# Surface anisotropy of an fcc(001) film from broken bonds

## Problem

A model ferromagnetic film has the geometry of fcc Co(001) on Cu: $N$ complete atomic layers on a nonmagnetic fcc substrate, with the film atoms on the continued substrate lattice. The film is unstrained, its faces are flat, and its magnetization is uniform along the unit vector $\mathbf m$. The angle between $\mathbf m$ and the film normal is $\theta$.

Each nearest-neighbour bond inside the film has the energy $L\cos^2\psi$, where $\psi$ is the angle between $\mathbf m$ and the bond. Each bond between a film atom and a substrate atom has the energy $L_i\cos^2\psi$. Bonds are counted once. Magnetostatic energy is not contained in $L$ or $L_i$ and is added separately. The model has no other anisotropy.

| Quantity | Value | Status |
|---|---|---|
| cubic lattice constant $a$ | 0.36 nm | assumed |
| film pair constant $L$ | 0.4 meV | assumed |
| film–substrate pair constant $L_i$ | 0.1 meV | assumed |
| magnetization $M_s$ | 1.4 × 10⁶ A/m | assumed |
| number of layers $N$ | 3 | given |

(a) Find the constant $K_s$ in the energy $K_s\sin^2\theta$ per area of one free (001) surface.

(b) Find $K_s$ for a free (111) surface with the same $a$ and $L$.

(c) Find the constant $K_i$ of the face on the substrate, and the total anisotropy energy per area of the film.

(d) Find the largest number of layers for which the film normal is the easy axis, with the substrate bonds and without them.

## Solution, as comments on the steps

### 1. "The bulk contributes nothing"

Take $x,y,z$ along the cubic axes. The twelve neighbours of an fcc atom lie in opposite pairs along six bond axes,

$$\frac{(1,\pm1,0)}{\sqrt2},\qquad \frac{(1,0,\pm1)}{\sqrt2},\qquad \frac{(0,1,\pm1)}{\sqrt2}.$$

For a unit vector $\mathbf d$ along a bond, $\cos^2\psi=(\mathbf m\cdot\mathbf d)^2$. In each pair of axes the cross terms cancel:

$$\tfrac12(m_x+m_y)^2+\tfrac12(m_x-m_y)^2=m_x^2+m_y^2 .$$

The three pairs together give $2(m_x^2+m_y^2+m_z^2)=2$. A bulk atom owns one bond per axis, because each of its twelve bonds is shared by two atoms. Its pair energy is therefore $2L$, whatever the direction of $\mathbf m$. The anisotropy of a finite crystal comes from the bonds that are missing from this sum.

### 2. "The broken bonds of a surface atom"

An atom in a (001) surface lacks the four neighbours above it, in the directions $(\pm1,0,1)/\sqrt2$ and $(0,\pm1,1)/\sqrt2$. Their sum is

$$\sum_{\text{broken}}\cos^2\psi=(m_x^2+m_z^2)+(m_y^2+m_z^2)=1+\cos^2\theta=2-\sin^2\theta .$$

The azimuth of $\mathbf m$ has dropped out, so one constant describes this surface.

### 3. "Half of each broken bond"

Cut an infinite crystal between two (001) layers. Per surface atom, four bonds are removed, and the energy changes by $-L(2-\sin^2\theta)$. The cut makes two surfaces. Inversion maps one half crystal onto the other and leaves every $\cos^2\psi$ unchanged, so the two surfaces have equal energies. One surface atom thus accounts for

$$-\frac L2\,(2-\sin^2\theta)=-L+\frac L2\sin^2\theta .$$

The minus sign of the removal and the minus sign in front of $\sin^2\theta$ combine to a plus. For $L>0$ a bond has its lowest energy when $\mathbf m$ is perpendicular to it, and the free (001) surface favours the normal.

### 4. "Per area"

The square face of the cubic cell has area $a^2$ and contains two atoms of the layer: one from the four corners and one at the centre. The area per surface atom is $a^2/2$. Hence

$$K_s^{(001)}=\frac{L/2}{a^2/2}=\frac{L}{a^2}.$$

The factor $\tfrac12$ from the shared cut cancels the $\tfrac12$ from the atomic area. With the data,

$K_s^{(001)}$ = (0.4 meV)/(0.36 nm)² = 3.09 meV/nm² = 4.94 × 10⁻⁴ J/m².

This answers (a).

### 5. "The pair energy": which $L$?

Writing the bond energy as $L(\cos^2\psi-\tfrac13)$ subtracts the same amount from every bond. That shifts the surface energy by a constant and leaves $K_s$ unchanged.

A different convention gives every atom an energy $L'\cos^2\psi$ for each of its neighbours. Each bond is then counted from both ends, so $L=2L'$ and $K_s^{(001)}=2L'/a^2$.

### 6. "Similarly for (111)"

Let $\mathbf n=(1,1,1)/\sqrt3$. A (111) surface atom lacks three neighbours, along $(1,1,0)/\sqrt2$, $(1,0,1)/\sqrt2$ and $(0,1,1)/\sqrt2$. Expanding the squares gives

$$\sum_{\text{broken}}\cos^2\psi=1+m_xm_y+m_xm_z+m_ym_z .$$

From $3\cos^2\theta=(m_x+m_y+m_z)^2=1+2(m_xm_y+m_xm_z+m_ym_z)$, with $\theta$ now measured from $\mathbf n$, this becomes

$$\sum_{\text{broken}}\cos^2\psi=\tfrac12+\tfrac32\cos^2\theta=2-\tfrac32\sin^2\theta .$$

Half of the removed energy leaves $\tfrac34L\sin^2\theta$ per surface atom. The atoms of the layer form a triangular lattice with spacing $a/\sqrt2$, and the area per atom is $\tfrac{\sqrt3}{2}\cdot\tfrac{a^2}{2}=\tfrac{\sqrt3}{4}a^2$. Therefore

$$K_s^{(111)}=\frac{3L/4}{\sqrt3\,a^2/4}=\frac{\sqrt3\,L}{a^2},$$

which is 8.56 × 10⁻⁴ J/m² for the model. This answers (b).

### 7. "$K_s\sin^2\theta$" needs a suitable surface

A (110) surface shows what the azimuth can do. Its layers are $a/(2\sqrt2)$ apart, with $\sqrt2/a^2$ atoms per area. The bond along the normal spans two layer spacings, so two such bonds cross the cut for each atom of a layer. The four bonds along $(1,0,\pm1)/\sqrt2$ and $(0,1,\pm1)/\sqrt2$ span one spacing each. The bond along $(1,-1,0)/\sqrt2$ lies in the plane. The energy per area of one surface is

$$\sigma=-\frac L2\,\frac{\sqrt2}{a^2}\left[2\cos^2\theta+1+m_z^2\right].$$

With $\phi$ the azimuth measured from $[001]$, $m_z=\sin\theta\cos\phi$, and

$$\sigma=\text{const}+\frac{\sqrt2\,L}{a^2}\sin^2\theta\left(1-\tfrac12\cos^2\phi\right).$$

Here a single constant does not suffice. On (001) and (111), the fourfold and threefold symmetry about the normal removes the $\phi$ dependence of a quadratic form in $\mathbf m$.

### 8. "A thin film has two surfaces": also when it is very thin?

Count all bonds of a free (001) film, per column of $N$ atoms with one atom in each layer.

- Inside a layer, each atom owns two bonds, along $(1,\pm1,0)/\sqrt2$. They give $L(m_x^2+m_y^2)=L\sin^2\theta$.
- Between adjacent layers there are four bonds per column. They give $L(2-\sin^2\theta)$.

The sum is

$$NL\sin^2\theta+(N-1)L(2-\sin^2\theta)=2(N-1)L+L\sin^2\theta .$$

Divided by $a^2/2$, the anisotropic part is $(2L/a^2)\sin^2\theta=2K_s^{(001)}\sin^2\theta$. This holds for every $N\ge1$, including the monolayer. In this model the two surface terms add without a correction for small thickness.

### 9. "The interface replaces the surface": no half this time

Now put the film on the substrate. Each atom of the lowest layer gains four bonds, in the directions opposite to those of comment 2. They add

$$L_i(2-\sin^2\theta)$$

per column. The whole of this energy belongs to the one interface, since the substrate has no magnetic energy of its own to which a half could be assigned. The lower face has the constant

$$K_i=\frac{L/2-L_i}{a^2/2}=\frac{L-2L_i}{a^2},$$

which is 2.47 × 10⁻⁴ J/m². The two faces together give

$$K_s^{(001)}+K_i=\frac{2(L-L_i)}{a^2},$$

or 7.42 × 10⁻⁴ J/m².

### 10. "Subtract the shape term"

Treat the film magnetostatically as a laterally unbounded plate of thickness $t=Na/2$, since the (001) layers are $a/2$ apart. Its demagnetizing field is $-M_s\cos\theta$ along the normal. The energy per volume is

$$\tfrac12\mu_0M_s^2\cos^2\theta=\text{const}-\tfrac12\mu_0M_s^2\sin^2\theta .$$

The total anisotropy energy per area is $K_A\sin^2\theta$, with

$$K_A=\frac{2(L-L_i)}{a^2}-\frac{\mu_0M_s^2}{2}\,\frac{Na}{2}.$$

For $N$ = 3, the thickness is 0.540 nm and $\tfrac12\mu_0M_s^2$ is 1.23 × 10⁶ J/m³. Their product is 6.65 × 10⁻⁴ J/m², so

$K_A$ = 7.42 × 10⁻⁴ J/m² − 6.65 × 10⁻⁴ J/m² = 7.67 × 10⁻⁵ J/m².

This answers (c). The result is positive, and the normal is the easy axis. For uniform rotation from $\theta=0$ to $\theta=\pi$, the energy per area passes through a maximum at $\theta=\pi/2$, so $K_A$ is also the barrier per area.

The difference magnifies counting errors. If half of each substrate bond were wrongly discarded, the face terms would sum to $(2L-L_i)/a^2$, and $K_A$ would come out 2.61 times as large.

### 11. "The critical thickness" in whole layers

$K_A$ falls linearly with $N$ and vanishes at

$$N_c=\frac{8(L-L_i)}{\mu_0M_s^2a^3}.$$

Numerator and denominator are both energies, so $N_c$ is a pure number. When $N_c$ is not an integer, the largest number of layers with a perpendicular easy axis is the integer part of $N_c$.

| Film | $N_c$ | Largest $N$ |
|---|---|---|
| with substrate bonds | 3.35 | 3 |
| without substrate bonds, $L_i=0$ | 4.46 | 4 |

This answers (d). On the substrate, one further layer beyond the given 3 makes $K_A$ equal to −1.45 × 10⁻⁴ J/m², and the easy directions then lie in the film plane.

With substrate bonds ($L_i$ = 0.1 meV), $K_A$ reaches zero at a smaller number of layers than without them ($L_i=0$), as the plot of $K_A$ against $N$ shows for $a$ = 0.36 nm, $L$ = 0.4 meV and $M_s$ = 1.4 × 10⁶ A/m. The two lines are parallel and cross zero between 3 and 4 layers and between 4 and 5 layers, respectively. Only whole values of $N$ correspond to complete films; the lines between them serve to locate $N_c$.

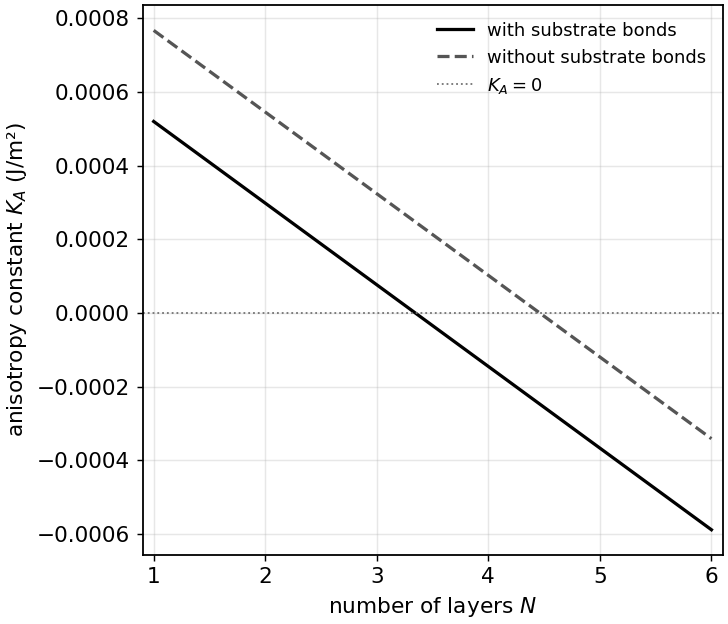

